Response of the limiting current in a lithium symmetric cell

Question

Two parallel lithium plates enclose an unstirred polymer electrolyte of thickness L = 50 µm at T = 350 K. The model electrolyte has singly charged ions, an assumed mean cation concentration c₀ = 1000 mol/m³, and assumed cation and anion diffusivities D₊ = 2.0 µm²/s and D₋ = 8.0 µm²/s. How does the limiting current density J_lim, at which the salt runs out at the cathode, respond to each separate change?

(a) L is doubled.
(b) c₀ is raised by half.
(c) D₊ is doubled.
(d) D₋ is cut to a quarter.
(e) The anion charge is doubled at fixed c₀, D₊ and D₋.
(f) T rises to T₂ = 360 K at fixed L and c₀, both diffusivities varying as exp(−E/k_BT) with an assumed E = 0.3 eV.

Answer

J_lim is multiplied by (a) 1/2, (b) 3/2, (c) 2, (d) 1, (e) 3/4 and (f) 1.32. For cation charge number z and anion charge number −y, with F the Faraday constant,

J_lim = 2zFDc₀/[L(1 − t₊)],  (1)

where the salt diffusivity and cation transference number are

D = (z + y)D₊D₋/(zD₊ + yD₋),  t₊ = zD₊/(zD₊ + yD₋).

The premises are an ideal, fully dissociated, electroneutral binary electrolyte, uniform diffusivities, no convection, and flat plates at fixed separation that exchange cations and block anions.

Proof

Put the cathode at x = 0 and the anode at x = L, and let J > 0 be the current density toward the cathode. Primes denote d/dx, and ψ is the electric potential in units of RT/F. With cation concentration c, electroneutrality makes the anion concentration zc/y. The Nernst–Planck fluxes along x are

N₊ = −D₊(c′ + zcψ′),  N₋ = −D₋(z/y)(c′ − ycψ′).

Eliminating ψ′ with F(zN₊ − yN₋) = −J gives

N₊ = −Dc′ − t₊J/(zF).

In a steady state both fluxes are uniform. Blocked anions then require N₋ = 0, so N₊ = −J/(zF) and c′ = (1 − t₊)J/(zFD). Conservation of the anions fixes the mean of c at c₀, hence

c(x) = c₀ + (1 − t₊)J(x − L/2)/(zFD).

At the cathode,

c(0) = c₀(1 − J/J_lim),  (2)

with J_lim given by (1). Above J_lim a steady state would need a negative concentration, so none exists.

Reasoning

At the limit the gradient is 2c₀/L: a wider gap flattens it (a) and more salt steepens it (b). Since N₋ = 0 implies cψ′ = c′/y, the cation's migration flux is z/y times its diffusion flux, and

J_lim = 2zF(1 + z/y)D₊c₀/L.  (3)

The limit is thus proportional to D₊ (c). A slower anion raises t₊ but lowers D in the same proportion as 1 − t₊, leaving J_lim unchanged (d). A doubly charged anion reduces 1 + z/y from 2 to 3/2 (e). Warming multiplies D₊, and with it J_lim, by exp[(E/k_B)(1/T − 1/T₂)] (f).

The plot below shows J_lim at T = 350 K when one parameter is multiplied by a factor and the others keep their reference values, so that all curves cross at a factor of 1, where J_lim = 1.54 mA/cm². The limit grows in proportion to c₀ or D₊, falls as 1/L and does not depend on D₋. It falls more gently with the anion charge than with the gap; that curve is drawn as continuous, although only whole values of y describe real ions.

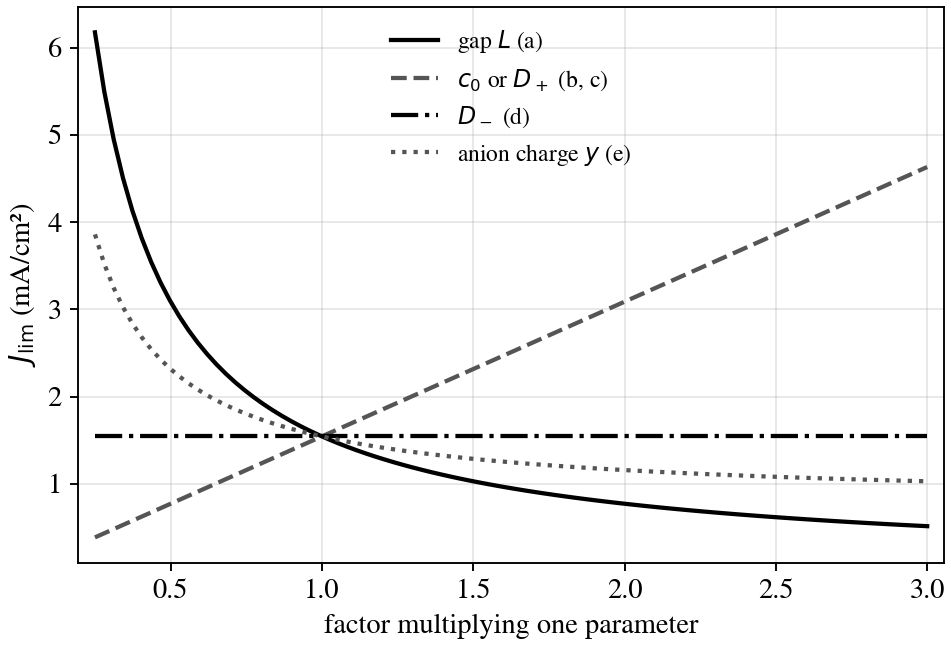

Calculation

Equations (1) and (2) give these model values, the last column at J = 1 mA/cm².

Case | D (µm²/s) | t₊ | J_lim (mA/cm²) | c(0)/c₀
Reference | 3.20 | 0.200 | 1.54 | 0.352
(a) | 3.20 | 0.200 | 0.772 | no steady state
(b) | 3.20 | 0.200 | 2.32 | 0.568
(c) | 5.33 | 0.333 | 3.09 | 0.676
(d) | 2 | 0.500 | 1.54 | 0.352
(e) | 2.67 | 0.111 | 1.16 | 0.136
(f) | 4.22 | 0.200 | 2.04 | 0.509

Doubling the gap brings J_lim below this operating current. The other five changes leave a steady state with salt at the cathode.